# Fault-count bound after must-repair analysis

A memory array is repairable if its spare rows and spare columns can be placed so that every faulty cell lies on a replaced row or column. Must-repair analysis makes the replacements that the fault counts force. If it ends with $R$ spare rows and $C$ spare columns left, the array is repairable only if at most $2RC$ faults remain. This condition is necessary but not sufficient, and the bound does not depend on the size of the array.

## 1. Premises and notation

The array has $m$ rows and $n$ columns, and a *line* is a row or a column. In a crosspoint array, cell $(i,j)$ is the device at the crossing of row $i$ and column $j$. A *fault* is a cell that the memory test has marked unusable, and each such cell counts once, whatever the cause. The results hold under five premises.

1. **Known faults.** The fault map is complete and does not change during the analysis.
2. **Whole-line replacement.** A spare row replaces any one entire row, and a spare column replaces any one entire column. A spare of one kind cannot serve as the other kind.
3. **Good spares.** The spares contain no faults, including the cells where they cross each other.
4. **No side effects.** Replacing a line removes the faults on that line and changes the status of no other cell. For a crosspoint array, this means that a faulty cell on a retired line does not disturb the cells still in service.
5. **No tolerated faults.** Every fault must be removed by replacement. No error-correcting code is credited.

A *state* $(F,R,C)$ consists of the set $F$ of faults not yet removed, the number $R$ of unused spare rows and the number $C$ of unused spare columns. Let $f_{ij}=1$ if cell $(i,j)$ belongs to $F$, and $f_{ij}=0$ otherwise. The fault counts of row $i$, of column $j$ and of the whole array are

$$
r_i=\sum_{j=1}^{n} f_{ij},\qquad c_j=\sum_{i=1}^{m} f_{ij},\qquad N=\sum_{i=1}^{m}\sum_{j=1}^{n} f_{ij}. \tag{1}
$$

A *repair* of the state is a set $A$ of rows and a set $B$ of columns such that

$$
|A|\le R,\qquad |B|\le C,\qquad i\in A \text{ or } j\in B \text{ for every } (i,j)\in F. \tag{2}
$$

Here $|A|$ is the number of elements of $A$. A fault on a line of $A$ or $B$ is *covered*, and a state is *repairable* if it has at least one repair.

## 2. Lines that must be replaced

**Lemma 1.** If $r_i>C$, row $i$ belongs to every repair. If $c_j>R$, column $j$ belongs to every repair.

*Proof.* Suppose that a repair does not contain row $i$. By (2), each of the $r_i$ faults on that row must then be covered by its column. These faults lie in $r_i$ different columns, so $|B|\ge r_i>C$, which contradicts $|B|\le C$. Exchanging rows and columns proves the second statement.

A line that meets the condition of Lemma 1 is called *forced*. A row is compared with the number of spare **columns**, and a column with the number of spare **rows**. The inequality is strict, because a row with $C$ faults can still be covered by $C$ spare columns.

**Lemma 2.** Let row $i$ be forced, and let $F'$ be $F$ without the faults of that row. If $R=0$, the state is unrepairable. If $R\ge1$, the state $(F,R,C)$ is repairable if and only if $(F',R-1,C)$ is repairable. The corresponding statement holds for a forced column.

*Proof.* By Lemma 1 every repair contains row $i$, which is impossible when $R=0$. Now let $R\ge1$, and let $(A,B)$ be a repair of $(F,R,C)$. Deleting $i$ from $A$ leaves at most $R-1$ rows. These rows and the columns of $B$ cover $F'$, because no fault of $F'$ lies on row $i$. Conversely, adding row $i$ to a repair of $(F',R-1,C)$ gives at most $R$ rows and at most $C$ columns that cover all of $F$.

## 3. The must-repair procedure

Start from the full fault map with $R_0$ spare rows and $C_0$ spare columns, and proceed as follows.

1. Look for a row with $r_i>C$ or a column with $c_j>R$, using the current values of all four quantities. If there is none, stop.
2. If no spare of the required kind is left, reject the array as unrepairable.
3. Otherwise replace the line, delete its faults from $F$, and reduce $R$ (for a row) or $C$ (for a column) by one.
4. Update the fault counts and return to step 1.

The repetition is needed because spending a spare row lowers the threshold for columns, and spending a spare column lowers the threshold for rows. A line that was not forced in one pass can therefore be forced in the next.

Each replacement lowers $R+C$ by one, so the procedure ends after at most $R_0+C_0$ replacements. By Lemma 2, applied to each replacement in turn, a rejection is correct. If there is no rejection, the final state is repairable if and only if the original array is.

Call this final state the *residual state*. From here on, $F$, $N$, $R$ and $C$ refer to it unless stated otherwise. Since step 1 found no forced line,

$$
r_i\le C \text{ for every row } i,\qquad c_j\le R \text{ for every column } j. \tag{3}
$$

These inequalities hold whatever the order in which the forced lines were taken.

## 4. Counting the faults that the spares can cover

Choose any set $A$ of rows and any set $B$ of columns. Let $a_i=1$ for rows in $A$ and $b_j=1$ for columns in $B$, with both zero otherwise. The product $(1-a_i)(1-b_j)$ equals one if cell $(i,j)$ lies on no chosen line, and zero if it lies on at least one. The number of uncovered faults is therefore

$$
U=\sum_{i,j} f_{ij}\,(1-a_i)(1-b_j).
$$

Expand the product as $1-a_i-b_j+a_ib_j$ and use (1) on the first three terms:

$$
U=N-\sum_{i\in A} r_i-\sum_{j\in B} c_j+X,\qquad X=\sum_{i,j} f_{ij}\,a_i b_j. \tag{4}
$$

The number $X\ge0$ counts the faults at crossings of a chosen row with a chosen column. Each of these appears in both line sums, and $X$ corrects for the double count.

For a repair, $U=0$, so

$$
N=\sum_{i\in A} r_i+\sum_{j\in B} c_j-X. \tag{5}
$$

By (3), each chosen row holds at most $C$ faults, and by (2) there are at most $R$ such rows. Likewise each chosen column holds at most $R$ faults, and there are at most $C$ such columns. Hence

$$
\sum_{i\in A} r_i\le |A|\,C\le RC,\qquad \sum_{j\in B} c_j\le |B|\,R\le CR.
$$

Inserting these two inequalities and $X\ge0$ into (5) gives the result.

**Theorem.** Under premises 1 to 5, if must-repair analysis ends with $R$ spare rows, $C$ spare columns and $N$ faults left, the array is repairable only if

$$
\boxed{N\le 2RC.} \tag{6}
$$

An array with $N>2RC$ can thus be rejected without trying any allocation of the remaining spares. A list with room for $2RC$ cell addresses holds the residual faults of any repairable array. If $R=0$ or $C=0$, the bound is zero, in agreement with (3), which then allows no fault to remain.

## 5. What the bound does and does not decide

### The bound is attained

Let $R,C\ge1$, $m\ge2R$ and $n\ge2C$. Fill two blocks with faults: one on rows $1$ to $R$ and columns $1$ to $C$, the other on rows $R+1$ to $2R$ and columns $C+1$ to $2C$. Every faulty row holds $C$ faults and every faulty column holds $R$, so no line is forced.

The $R$ spare rows cover the first block and the $C$ spare columns cover the second. This state is repairable and has $N=2RC$, so any smaller limit would reject a repairable array.

### Passing the test does not guarantee a repair

Let $R,C\ge2$, and place $R+C+1$ faults on the diagonal of an array large enough to hold them. No line holds more than one fault, so none is forced. The count satisfies (6), because

$$
2RC-(R+C+1)=\frac{(2R-1)(2C-1)-3}{2}\ge3.
$$

Each spare covers at most one of these faults, and there are $R+C$ spares. At least one fault stays uncovered.

### The thresholds must be updated

Take $R_0=2$ and $C_0=1$, with faults at $(1,1)$, $(1,2)$, $(2,3)$, $(3,3)$ and $(4,4)$. Row 1 is the one line forced by the initial thresholds. Replacing it leaves $R=C=1$ and three faults, which is more than $2RC=2$.

The array is nevertheless repairable, by rows 1 and 4 and column 3. The theorem does not yet apply, because column 3 holds two faults against one remaining spare row and so violates (3). The count (6) is to be tested after the procedure has stopped.

## 6. The margin restricts the possible repairs

Define the margin $\Delta=2RC-N$. For any repair of the residual state, substitute (5) for $N$, then add and subtract $|A|\,C$ and $|B|\,R$:

$$
\Delta=C\,(R-|A|)+R\,(C-|B|)+\sum_{i\in A}(C-r_i)+\sum_{j\in B}(R-c_j)+X. \tag{7}
$$

The first two terms are the covering capacity of unused spares. The two sums are the capacity lost on lines that hold fewer faults than (3) allows, and $X$ is the capacity lost by covering a fault twice. By (2) and (3) no term is negative, so none can exceed $\Delta$. Three consequences follow.

- If $\Delta<C$, a repair uses all spare rows. If $\Delta<R$, it uses all spare columns.
- Every replaced row holds at least $C-\Delta$ faults, and every replaced column at least $R-\Delta$.
- At most $\Delta$ faults lie at crossings of replaced lines.

## 7. Numerical illustration: an HfO₂ crosspoint array

Consider an HfO₂ crosspoint array that has 4 spare rows, 4 spare columns and 30 faults left after must-repair analysis. It is treated as a model system that obeys premises 1 to 5, and no material property enters. Its size of 16 × 16 cells, its initial 5 spare rows and 5 spare columns, and the two fault maps below are assumed.

In both maps, row 9 has faults in columns 9 to 14, and column 15 has faults in rows 10 to 14. The other faults are:

| Row | Faulty columns, map I | Faulty columns, map II |
|---|---|---|
| 1 | 2, 3, 4 | 2, 3, 4 |
| 2 | 1, 2, 3, 4 | 2, 3, 4, 5 |
| 3 | 1, 2, 3, 4 | 3, 4, 5, 6 |
| 4 | 1, 2, 3, 4 | 4, 5, 6, 7 |
| 5 | 6, 7, 8 | 6, 7, 8 |
| 6 | 5, 6, 7, 8 | 1, 6, 7, 8 |
| 7 | 5, 6, 7, 8 | 1, 2, 7, 8 |
| 8 | 5, 6, 7, 8 | 1, 2, 3, 8 |

**Must-repair analysis.** Each map starts with 41 faults. Row 9 holds 6 faults against 5 spare columns and is forced. Replacing it leaves 4 spare rows and 35 faults. Column 15, with 5 faults, was not forced at the start but is forced now. Replacing it leaves 4 spare columns and the 30 faults of the table.

In both maps, rows 1 and 5 and columns 1 and 5 now hold three faults each, and the other faulty lines hold four each. Condition (3) is met and the procedure stops.

**The count.** The bound is

$$
2RC=2\times 4\times 4=32.
$$

Since $N=30$ is below it, neither map is rejected by (6). The margin is $\Delta=2$. By (7), a repair must use all remaining spares, each on a line with at least 2 faults.

**Map I is repairable.** Choose rows 1 to 4 and columns 5 to 8. The rows cover 15 faults and the columns cover the other 15, with $X=0$, so (4) gives $U=0$. Row 1 and column 5 each fall one fault short of capacity, and together they account for the margin in (7).

**Map II is unrepairable.** The spare rows can replace at most four of rows 1 to 8, so at least four of these rows must be covered by columns alone. At least two of them hold four faults, since just rows 1 and 5 hold three. No two four-fault rows of map II have the same set of faulty columns, so any two of them occupy at least 5 columns. That exceeds the 4 spare columns available.

Enumerating the 70 ways to assign the four spare rows to rows 1 to 8 gives the same verdicts: 2 assignments can be completed with the spare columns for map I, and none for map II. The two maps have the same total count and the same count on every line. With 30 faults against a bound of 32, the repairability of this array is therefore decided by the positions of the faults.

How far below the bound can an array still be unrepairable? The plot compares the bound $2RC$, above which every array is rejected, with the $R+C+1$ faults of the unrepairable diagonal map, for equal numbers of spares $R=C$ (only whole numbers apply). The bound grows quadratically and the diagonal count only linearly, so the gap widens as spares are added; maps I and II, one repairable and one not, share a single point inside it, at $R=C=4$ and $N=30$.

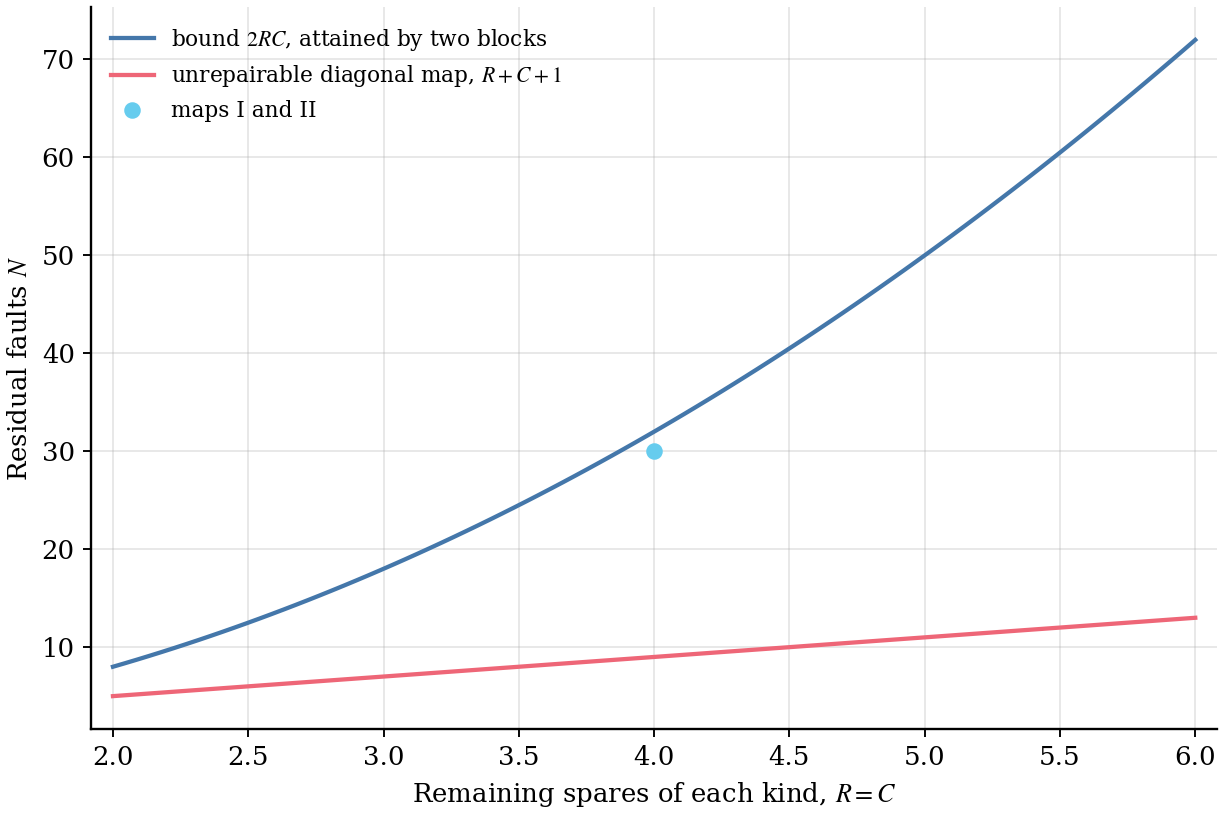

